# The ac-open drain in the Dyakonov–Shur terahertz photoresponse

## Statement

A transistor channel of length $L$ is driven at the source by an ac voltage of amplitude $U_a$ and angular frequency $\omega$. If the drain passes neither dc nor ac current, the dc photoresponse to order $U_a^2$ is

$$\Delta U=\frac{U_a^2}{4U_0}f_0,\qquad f_0=1+\beta-\frac{1+\beta\cos(2k'L)}{D},\qquad D=\sinh^2(k''L)+\cos^2(k'L),$$

$$k=k'+ik''=\frac{\omega}{s}\sqrt{1+\frac{i}{\omega\tau}},\qquad s=\sqrt{\frac{eU_0}{m^*}},\qquad \beta=\frac{2\omega\tau}{\sqrt{1+\omega^2\tau^2}} .$$

The assumption examined here is that the drain is open **at the drive frequency**. It enters as the boundary condition of zero ac velocity at the drain. Let a capacitance $C_d$ per unit width connect drain and gate instead, and let $C$ be the gate capacitance per unit area. With $\ell=C_d/C$, the first correction is that of a channel longer by $\ell$:

$$f=f_0+\ell\,\frac{\partial f_0}{\partial L}+O(\ell^2),$$

$$L\frac{\partial f_0}{\partial L}=\frac{2\beta k'L\sin(2k'L)}{D}+\frac{[1+\beta\cos(2k'L)]\,[k''L\sinh(2k''L)-k'L\sin(2k'L)]}{D^2}.$$

For the model transistor below, with a 50 nm gate at 2.5 THz, $\ell/L$ is 0.100 and the first correction raises the response by 60.8 percent.

## Conventions and premises

- $U(x,t)$ is the gate-to-channel voltage minus the threshold voltage. Its undisturbed value is $U_0$, and the electron density is $n=CU/e$ with $e>0$.
- The electrons have effective mass $m^*$, constant relaxation time $\tau$ and velocity $v$, which is zero without the drive. Pressure and viscosity are left out.
- The source is at $x=0$, where $U=U_0+U_a\cos\omega t$. The drain is at $x=L$.
- $\Delta U$ is the time average of $U(L,t)-U(0,t)$. The dc potential of the drain relative to the source is therefore $-\Delta U$.
- The gate is at a fixed potential, $C_d$ is constant, and no dc current flows at the drain.

The equations of motion are

$$\partial_tU+\partial_x(Uv)=0,\qquad \partial_tv+v\,\partial_xv+\frac{e}{m^*}\partial_xU+\frac{v}{\tau}=0 .$$

Electrons that reach the drain charge $C_d$, so

$$(Uv)_{x=L}=\ell\,\partial_tU(L,t).$$

The ac-open drain is the case $\ell=0$.

## Proof

**First order.** Write the ac parts as $\mathrm{Re}(\hat u\,e^{-i\omega t})$ and $\mathrm{Re}(\hat v\,e^{-i\omega t})$. Then

$$i\omega\hat u=U_0\hat v',\qquad \left(\frac1\tau-i\omega\right)\hat v=-\frac{e}{m^*}\hat u',\qquad U_0\hat v(L)=-i\omega\ell\,\hat u(L).$$

With $y=L-x$ and $A=\cos kL-k\ell\sin kL$, the solution with $\hat u(0)=U_a$ is

$$\hat u=\frac{U_a}{A}\,[\cos ky-k\ell\sin ky],\qquad \hat v=-\frac{i\omega U_a}{U_0kA}\,[\sin ky+k\ell\cos ky].$$

**Second order.** Let $\bar u_2$ and $\bar v_2$ be the time-averaged second-order parts. The average of $\partial_tU(L,t)$ vanishes in the periodic state, so the average of $Uv$ is zero at the drain and, by continuity, everywhere:

$$U_0\bar v_2=-\tfrac12\mathrm{Re}(\hat u\hat v^*).$$

The averaged momentum equation is

$$\frac{d}{dx}\left(\tfrac14|\hat v|^2+\frac{e}{m^*}\bar u_2\right)=\frac{1}{2U_0\tau}\mathrm{Re}(\hat u\hat v^*).$$

The right side is a total derivative. To see this, multiply the first-order momentum equation by $\hat u^*$, take the real part, and insert $i\omega\hat u^*=-U_0\hat v^{*\prime}$:

$$\frac1\tau\mathrm{Re}(\hat u\hat v^*)=-\frac12\frac{d}{dx}\left(U_0|\hat v|^2+\frac{e}{m^*}|\hat u|^2\right).$$

Integration from source to drain leaves the end values:

$$\Delta U=\frac{|\hat u(0)|^2-|\hat u(L)|^2}{4U_0}+\frac{m^*}{2e}\left[|\hat v(0)|^2-|\hat v(L)|^2\right].$$

Since $\omega^2/s^2=\mathrm{Re}\,k^2=\tfrac12\beta|k|^2$, inserting the first-order solution gives $\Delta U=(U_a^2/4U_0)f$ with

$$f=1+\frac{\beta\left(|\sin kL+k\ell\cos kL|^2-|k\ell|^2\right)-1}{|\cos kL-k\ell\sin kL|^2}.$$

**Open drain.** For $\ell=0$, use $|\cos kL|^2=D$ and $|\sin kL|^2=D-\cos(2k'L)$. This gives $f_0$.

**First correction.** To first order in $\ell$,

$$\cos kL-k\ell\sin kL=\cos k(L+\ell),\qquad \sin kL+k\ell\cos kL=\sin k(L+\ell),$$

while $|k\ell|^2$ is of second order. Hence $f(L,\ell)=f_0(L+\ell)+O(\ell^2)$, and differentiation of $f_0$ gives the stated correction. ∎

## Consequences

**Resonance.** Without damping, $k=\omega/s$ and $f$ diverges where

$$\cos kL=k\ell\sin kL .$$

For $\ell=0$ these frequencies are the odd multiples of $\pi s/(2L)$. To first order in $\ell$, the lowest one moves to $\pi s/[2(L+\ell)]$, a relative shift of $-\ell/L$.

**Long channel.** For $k''L\to\infty$ at fixed $k$ and $\ell$, $\tan kL\to i$ and $|\cos kL|\to\infty$. Then $f\to1+\beta$ for every $\ell$, so the drain load drops out. If also $\omega\tau\to0$, the response tends to $U_a^2/(4U_0)$.

## Size in the model transistor

The model is a high-electron-mobility transistor of the InGaAs/InAlAs kind. Its assumed parameters are:

| Quantity | Assumed value |
|---|---|
| $m^*$ | 0.04 electron masses |
| $U_0$ | 0.08 V |
| $\tau$ | 0.2 ps |
| $C$ | 0.01 F/m² |
| $C_d$ | 5 × 10⁻¹¹ F/m |
| $U_a$ | 0.002 V |

They give $s$ = 5.93 × 10⁵ m/s, $\omega\tau$ = 3.14 and $\ell$ = 5.00 nm. The table compares the open drain, this load and twice this load. The resonance column holds the lowest undamped root of $\cos kL=k\ell\sin kL$.

| Load | Resonance (THz) | $f$, first order | $f$, full formula |
|---|---|---|---|
| 0 | 2.97 | 10.3 | 10.3 |
| $C_d$ | 2.70 | 16.5 | 16.5 |
| $2C_d$ | 2.48 | 22.8 | 16.1 |

With the load $C_d$, the full formula changes $\Delta U$ from 0.128 mV to 0.207 mV. The increase exceeds half of the open-drain response, because the load moves the resonance toward the drive frequency.

With $2C_d$ the resonance lies below the drive frequency. The first-order term then overstates the increase: it gives 12.5, against 5.85 from the full formula. With the load $C_d$ the two increases agree to within a tenth.

The first correction, $f_0+\ell\,\partial f_0/\partial L$, is plotted together with the full formula against $\ell/L$, for the 50 nm gate at 2.5 THz and the assumed $m^*$, $U_0$ and $\tau$ of the model transistor. The straight line is tangent to the full curve at $\ell=0$ and stays close to it up to the load $C_d$. Between $C_d$ and $2C_d$ the full curve passes through a maximum, while the line keeps rising.

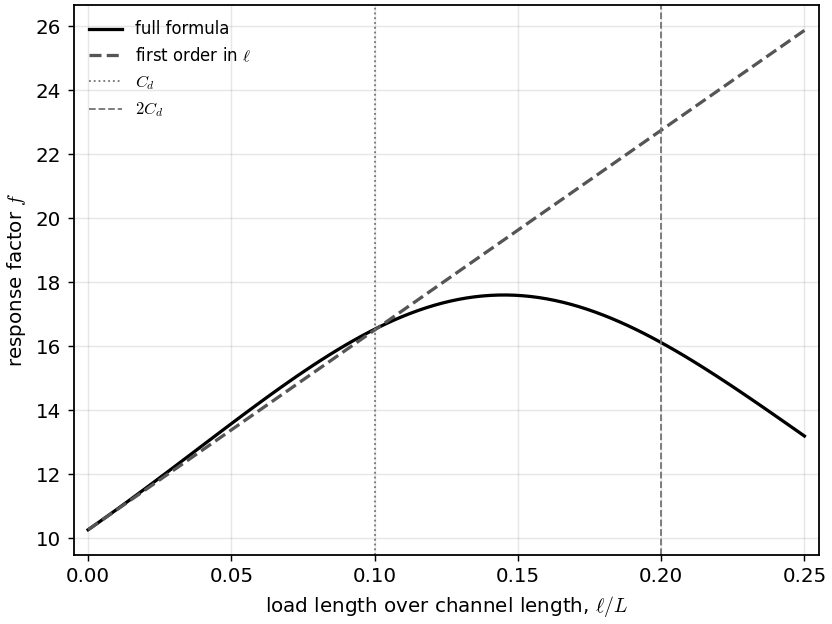

